\section*{The M{\o}ller shift: the size of a flywheel from its centre of energy}

The centre of energy of a spinning body depends on the frame in which it is computed. We derive this displacement, the M{\o}ller shift, and the lower bound that it sets on the size of the body. We then use the relation backwards: from the centre positions of a flywheel rotor in six frames we infer its spin and its two radii, and we follow the errors of the data into each result.

\subsection*{Premises and conventions}

Space-time is flat, with coordinates $x^\mu=(ct,x,y,z)$. Greek indices run from 0 to 3 and Latin indices from 1 to 3. A body is described by its energy--momentum tensor $T^{\mu\nu}$. Here $T^{00}$ is the energy density, rest energy included, $T^{0i}/c$ is the momentum density, and $T^{ij}$ is the momentum flux, stresses included.

We take the tensor to be symmetric, to vanish outside a bounded region of space, and to obey $\partial_\mu T^{\mu\nu}=0$, with a sum over the repeated index. The last condition makes the body closed: no bearing or drive acts on it, and everything that holds it together is counted in $T^{\mu\nu}$. By Gauss's theorem the integrals
\begin{equation}
P^\mu=\frac1c\int T^{\mu0}\,d^3x,\qquad
J^{\mu\nu}=\frac1c\int\left(x^\mu T^{\nu0}-x^\nu T^{\mu0}\right)d^3x
\label{eq:PJ}
\end{equation}
are then constant in time and transform as a four-vector and an antisymmetric tensor. The energy is $E=cP^0$, and $(J^{23},J^{31},J^{12})$ is the angular momentum.

The centre of energy is the mean position at one instant of the chosen frame, weighted with the energy density:
\begin{equation}
\mathbf X=(X,Y,Z)=\frac1E\int\mathbf x\,T^{00}\,d^3x .
\label{eq:X}
\end{equation}
Equation~\eqref{eq:PJ} gives $J^{i0}=EX^i/c-ctP^i$, so that
\begin{equation}
X^i=\frac{c^2P^i}{E}\,t+\frac{cJ^{i0}}{E}.
\label{eq:line}
\end{equation}

We require $E>c|\mathbf P|$, so that there is a rest frame $K_0$ with $\mathbf P=0$. Its quantities carry the subscript 0. In it the energy is $Mc^2$, which defines the rest mass $M$, and the centre of energy stands still. This point is the \emph{proper centre}. Placing the origin there makes $J_0^{i0}=0$. The angular momentum in $K_0$ is the spin $\mathbf S$, with magnitude $S>0$.

\subsection*{The shift}

Let the body move with velocity $\mathbf v=\beta c\,\hat{\mathbf x}$ in a frame $K$, where $-1<\beta<1$ and $\gamma=(1-\beta^2)^{-1/2}$. The coordinates are related by
\begin{equation}
ct=\gamma(ct_0+\beta x_0),\qquad x=\gamma(x_0+\beta ct_0),\qquad y=y_0,\qquad z=z_0 .
\label{eq:boost}
\end{equation}
Applied to $P^\mu$, this gives $E=\gamma Mc^2$ and $\mathbf P=\gamma M\mathbf v$. Applied to each index of $J^{\mu\nu}$, it gives
\begin{equation}
\begin{aligned}
J^{10}&=J_0^{10}=0,\\
J^{20}&=\gamma\left(J_0^{20}+\beta J_0^{21}\right)=-\gamma\beta S_z,\\
J^{30}&=\gamma\left(J_0^{30}+\beta J_0^{31}\right)=\gamma\beta S_y .
\end{aligned}
\end{equation}
These are the components of $\gamma\,\mathbf v\times\mathbf S/c$. On insertion into Eq.~\eqref{eq:line} the factor $\gamma$ cancels against that in $E$:
\begin{equation}
\mathbf X=\mathbf v t+\mathbf d,\qquad
\mathbf d=\frac{\mathbf v\times\mathbf S}{Mc^2}.
\label{eq:shift}
\end{equation}
The proper centre follows the path $\mathbf vt$, so $\mathbf d$ is the displacement from it. The $x$ axis can be laid along any velocity, and we made no expansion in $\beta$. Equation~\eqref{eq:shift} therefore holds for every direction and every speed below $c$.

\subsection*{The disc of centres and the minimum size}

Since $\mathbf d$ is normal to $\mathbf v$, the transformation~\eqref{eq:boost} leaves it unchanged. Seen from $K_0$, the centre belonging to each frame is thus a fixed point $\mathbf d$. This point lies in the plane normal to $\mathbf S$, at a distance from the proper centre smaller than the M{\o}ller radius
\begin{equation}
a=\frac{S}{Mc}.
\label{eq:a}
\end{equation}
Conversely, any point $\mathbf d$ of that plane with $|\mathbf d|<a$ is produced by the velocity $\mathbf v=Mc^2(\mathbf S\times\mathbf d)/S^2$, whose magnitude $c|\mathbf d|/a$ is below $c$. The centres of all frames fill the open disc of radius $a$.

Now add the premise that $T^{00}\ge0$ in every frame. Lay the $z$ axis along $\mathbf S$, and let the body stay within a distance $R$ of this axis at all times in $K_0$. The boost~\eqref{eq:boost} does not change $y$, so in $K$ the energy lies within $|y|\le R$. A mean taken with non-negative weights cannot leave this interval. Hence $|Y|=|\beta|a\le R$ for every $|\beta|<1$, and the limit $|\beta|\to1$ gives
\begin{equation}
R\ge\frac{S}{Mc}.
\label{eq:bound}
\end{equation}

\subsection*{A model rotor}

The model is a ring of rim radius $R$, bore radius $b$ and thickness $h$. It turns with angular velocity $\boldsymbol\omega=\omega\hat{\mathbf z}$, where $\omega=2\pi f$ and $f$ is the rotation frequency. Inside the ring we set
\begin{equation}
T_0^{00}=\rho c^2,\qquad
T_0^{0i}=\rho c\,(\boldsymbol\omega\times\mathbf x_0)^i,\qquad
T_0^{ij}=0,
\label{eq:model}
\end{equation}
with a uniform density $\rho$. The last equation means that each thin hoop carries a tension that cancels the momentum flux of its circulating material. The tensor is independent of time, and the flow is free of divergence and tangent to the surfaces, so the model is closed. Integration over the ring gives
\begin{equation}
M=\pi\rho h\,(R^2-b^2),\qquad
S=\tfrac12M\omega\,(R^2+b^2),\qquad
a=\frac{\omega\,(R^2+b^2)}{2c}.
\label{eq:forward}
\end{equation}

The model shows where the shift comes from. In $K$ the energy density is
\begin{equation}
T^{00}=\gamma^2\left(T_0^{00}+2\beta T_0^{01}+\beta^2T_0^{11}\right)
=\gamma^2\rho c^2\left(1-\frac{2\beta\omega y}{c}\right).
\label{eq:density}
\end{equation}
For $\beta>0$ the side $y<0$, where rotation and translation point the same way, holds more energy. The mean of $y$ over the ring is zero and that of $y^2$ is $(R^2+b^2)/4$. Equation~\eqref{eq:X} then yields $Y=-\beta\omega(R^2+b^2)/(2c)=-\beta a$, in agreement with Eq.~\eqref{eq:shift}.

For a general direction of $\mathbf v$ the last bracket in Eq.~\eqref{eq:density} becomes $1+2(\boldsymbol\omega\times\mathbf x_0)\cdot\mathbf v/c^2$. The model therefore has non-negative energy density in every frame if its rim speed obeys $\omega R\le c/2$.

\subsection*{The data}

We represent a steel flywheel rotor by this model. All readings were made for this exercise and are rounded as data are. The centre positions stand for a numerical integration of the energy density in $N=6$ frames, in which the rotor moves along $x$ with velocities $\beta_nc$. The spin points along $+z$. The origin is now off the rotor axis, and the proper centre has an unknown coordinate $Y_0$.

\begin{center}
\begin{tabular}{lrrrrrr}
\hline
$n$ & 1 & 2 & 3 & 4 & 5 & 6\\
\hline
$\beta_n$ & $-0.8$ & $-0.5$ & $-0.2$ & $0.2$ & $0.5$ & $0.8$\\
$Y_n$ (nm) & $70.7$ & $47.9$ & $26.9$ & $-3.0$ & $-23.9$ & $-46.5$\\
\hline
\end{tabular}
\end{center}

Each $Y_n$ has the standard uncertainty $\sigma_Y=0.5$~nm, rounding included. The $\beta_n$ are chosen values and carry no error. The remaining readings, with their standard uncertainties, are
\begin{equation}
f=(150.0\pm0.1)\ \mathrm{Hz},\qquad
M=(41.2\pm0.1)\ \mathrm{kg},\qquad
h=(50.0\pm0.1)\ \mathrm{mm}.
\end{equation}
For the density we assume the round value $\rho=7800$~kg/m$^3$, with an assumed uncertainty of $100$~kg/m$^3$. The radii that follow from it are those of the model. All errors are taken to be independent and Gaussian with zero mean. The unknowns are $Y_0$, $a$, $S$, $R$ and $b$.

\subsection*{First step: the M{\o}ller radius and the spin}

A displacement of the origin along $y$ adds the same constant in all six frames, so Eq.~\eqref{eq:shift} predicts the straight line $Y=Y_0-a\beta$. We minimise
\begin{equation}
\chi^2=\frac1{\sigma_Y^2}\sum_n\left(Y_n-Y_0+a\beta_n\right)^2 .
\end{equation}
The frames come in opposite pairs, so $\sum_n\beta_n=0$, and the two conditions for the minimum separate:
\begin{equation}
Y_0=\frac1N\sum_nY_n,\qquad
a=-\frac1B\sum_n\beta_nY_n,\qquad
B=\sum_n\beta_n^2=1.86.
\label{eq:fit}
\end{equation}
Both estimates are linear in the readings. Errors $\delta Y_n$ change the radius by $\delta a=-\sum_n\beta_n\,\delta Y_n/B$, and the variances of independent terms add. Treating $Y_0$ in the same way, we obtain
\begin{equation}
\sigma_a=\frac{\sigma_Y}{\sqrt B},\qquad
\sigma_{Y_0}=\frac{\sigma_Y}{\sqrt N},\qquad
\operatorname{cov}(Y_0,a)=-\frac{\sigma_Y^2}{NB}\sum_n\beta_n=0 .
\label{eq:fiterr}
\end{equation}
An offset common to all readings goes into $Y_0$ and leaves $a$ unchanged. The data give
\begin{equation}
Y_0=(12.02\pm0.20)\ \mathrm{nm},\qquad
a=(72.92\pm0.37)\ \mathrm{nm}.
\end{equation}
For a linear fit with two parameters, the minimum of $\chi^2$ has mean $N-2=4$ and standard deviation $\sqrt{2(N-2)}$. We find $\chi^2=4.2$, within one standard deviation of that mean, so the readings are consistent with a shift linear in $\beta$.

The centre position $Y$ is plotted against $\beta$, with the six readings and the fitted line for $Y_0=12.02$~nm and $a=72.92$~nm. The line passes through the proper centre at $\beta=0$ and falls with slope $-a$. It approaches $Y_0\pm a$, the edges of the disc of centres, only as $\beta\to\mp1$.

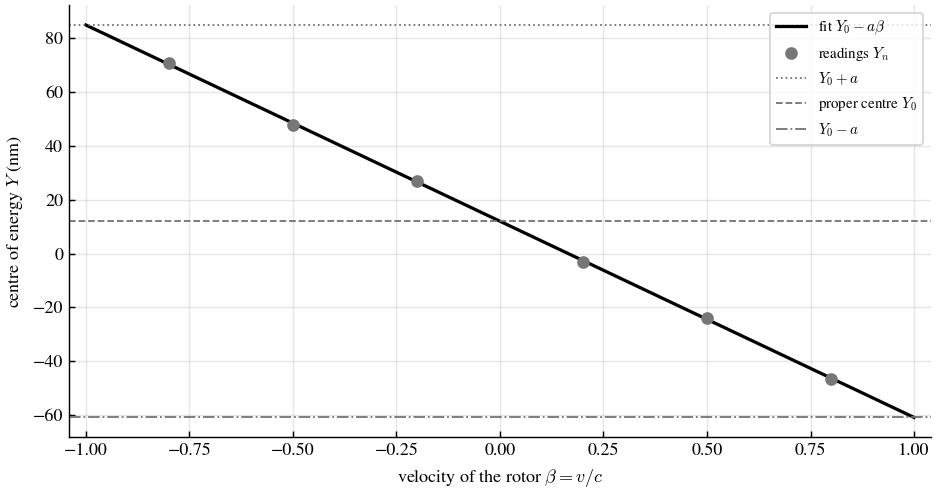

Write $\epsilon_q=\sigma_q/q$ for the relative uncertainty of a quantity $q$. The spin $S=Mca$ is a product, so to first order $\epsilon_S^2=\epsilon_M^2+\epsilon_a^2$, and
\begin{equation}
S=(900.7\pm5.0)\ \mathrm{J\,s}.
\end{equation}
Neither the shape of the rotor nor its density has entered this result.

Equation~\eqref{eq:fiterr} also shows how fast the frames must be. If no speed exceeds $v_{\max}$, then $B\le Nv_{\max}^2/c^2$. Reaching $\sigma_a<a$ with six readings of this quality thus requires $v_{\max}>c\,\sigma_Y/(a\sqrt N)=839$~km/s.

\subsection*{Second step: the two radii}

By Eq.~\eqref{eq:forward}, the slope fixes the sum of the squared radii and the mass fixes their difference:
\begin{equation}
A\equiv R^2+b^2=\frac{2ca}{\omega},\qquad
D\equiv R^2-b^2=\frac{M}{\pi\rho h}.
\label{eq:AD}
\end{equation}
For $A\ge D$ there is one solution with non-negative radii,
\begin{equation}
R=\sqrt{\frac{A+D}{2}},\qquad b=\sqrt{\frac{A-D}{2}} .
\label{eq:radii}
\end{equation}
For $A<D$ no ring of the assumed density fits the data. Here $A=463.9$~cm$^2$ and $D=336.3$~cm$^2$, so that $R=200.0$~mm and $b=79.9$~mm. The rim speed is $\omega R=189$~m/s. It lies below $c/2$, so the inferred rotor meets the premise of non-negative energy density.

\subsection*{How the errors reach the radii}

We work to first order in the errors. Logarithmic differentiation of Eq.~\eqref{eq:AD} gives
\begin{equation}
\frac{\delta A}{A}=\frac{\delta a}{a}-\frac{\delta f}{f},\qquad
\frac{\delta D}{D}=\frac{\delta M}{M}-\frac{\delta h}{h}-\frac{\delta\rho}{\rho}.
\label{eq:dAD}
\end{equation}
The two quantities share no input, so their errors are independent, with
\begin{equation}
\begin{aligned}
\sigma_A&=A\sqrt{\epsilon_a^2+\epsilon_f^2}=2.4\ \mathrm{cm^2},\\
\sigma_D&=D\sqrt{\epsilon_M^2+\epsilon_h^2+\epsilon_\rho^2}=4.4\ \mathrm{cm^2}.
\end{aligned}
\end{equation}
Differentiating $2R^2=A+D$ and $2b^2=A-D$ yields
\begin{equation}
\delta R=\frac{\delta A+\delta D}{4R},\qquad
\delta b=\frac{\delta A-\delta D}{4b}.
\label{eq:dRb}
\end{equation}
We square and average these expressions for the variances, and average their product for the covariance. The uncertainties and the correlation coefficient $C_{Rb}=\operatorname{cov}(R,b)/(\sigma_R\sigma_b)$ are
\begin{equation}
\sigma_R=\frac{\sqrt{\sigma_A^2+\sigma_D^2}}{4R},\qquad
\sigma_b=\frac{\sqrt{\sigma_A^2+\sigma_D^2}}{4b},\qquad
C_{Rb}=\frac{\sigma_A^2-\sigma_D^2}{\sigma_A^2+\sigma_D^2}.
\label{eq:sig}
\end{equation}
The result of the inversion is
\begin{equation}
R=(200.0\pm0.6)\ \mathrm{mm},\qquad
b=(79.9\pm1.6)\ \mathrm{mm},\qquad
C_{Rb}=-0.56.
\end{equation}
The uncertainty of the bore exceeds that of the rim by the factor $R/b=2.50$. The correlation is negative because $\sigma_D>\sigma_A$, and an error in $D$ moves the two radii in opposite directions.

The error budget lists the changes that Eqs.~\eqref{eq:dAD} and \eqref{eq:dRb} give when one input is raised by its standard uncertainty. The squares in each of the last two columns add up to the variance of that radius.

\begin{center}
\begin{tabular}{lrrr}
\hline
Input & $\epsilon$ (\%) & $\delta R$ (mm) & $\delta b$ (mm)\\
\hline
M{\o}ller radius $a$ & $0.50$ & $0.29$ & $0.73$\\
Frequency $f$ & $0.07$ & $-0.04$ & $-0.10$\\
Mass $M$ & $0.24$ & $0.10$ & $-0.26$\\
Thickness $h$ & $0.20$ & $-0.08$ & $0.21$\\
Density $\rho$ & $1.28$ & $-0.54$ & $1.35$\\
\hline
\end{tabular}
\end{center}

The assumed density supplies the largest part, $74$\,\% of either variance. Error-free centre positions would still leave $\sigma_b=1.4$~mm.

The linearisation of the square root for $b$ presupposes that $A-D$ is large compared with its uncertainty $\sqrt{\sigma_A^2+\sigma_D^2}$. Their ratio is $25$, which also excludes a solid disc, $b=0$, within the model. As a direct check, raising $\rho$ by its uncertainty and solving Eq.~\eqref{eq:radii} again changes $b$ by $1.32$~mm, against the linear value of $1.35$~mm.

\subsection*{What each premise says about the size}

For any closed body with non-negative energy density in every frame, the fitted slope and Eq.~\eqref{eq:bound} require $R\ge72.9$~nm, with the uncertainty $\sigma_a$.

If the body also rotates as in Eq.~\eqref{eq:model}, with any non-negative density symmetric about the axis, then $S=M\omega k^2$. Here $k^2$ is the mass-weighted mean of the squared distance from the axis, and it cannot exceed $R^2$. With $\epsilon_k=\epsilon_A/2$, the slope and the frequency give
\begin{equation}
R\ge k=\sqrt{\frac{ca}{\omega}}=(152.3\pm0.4)\ \mathrm{mm}.
\end{equation}

If the body is moreover a uniform ring of the assumed density, the mass and the thickness fix the rim radius at $(200.0\pm0.6)$~mm, which satisfies both bounds.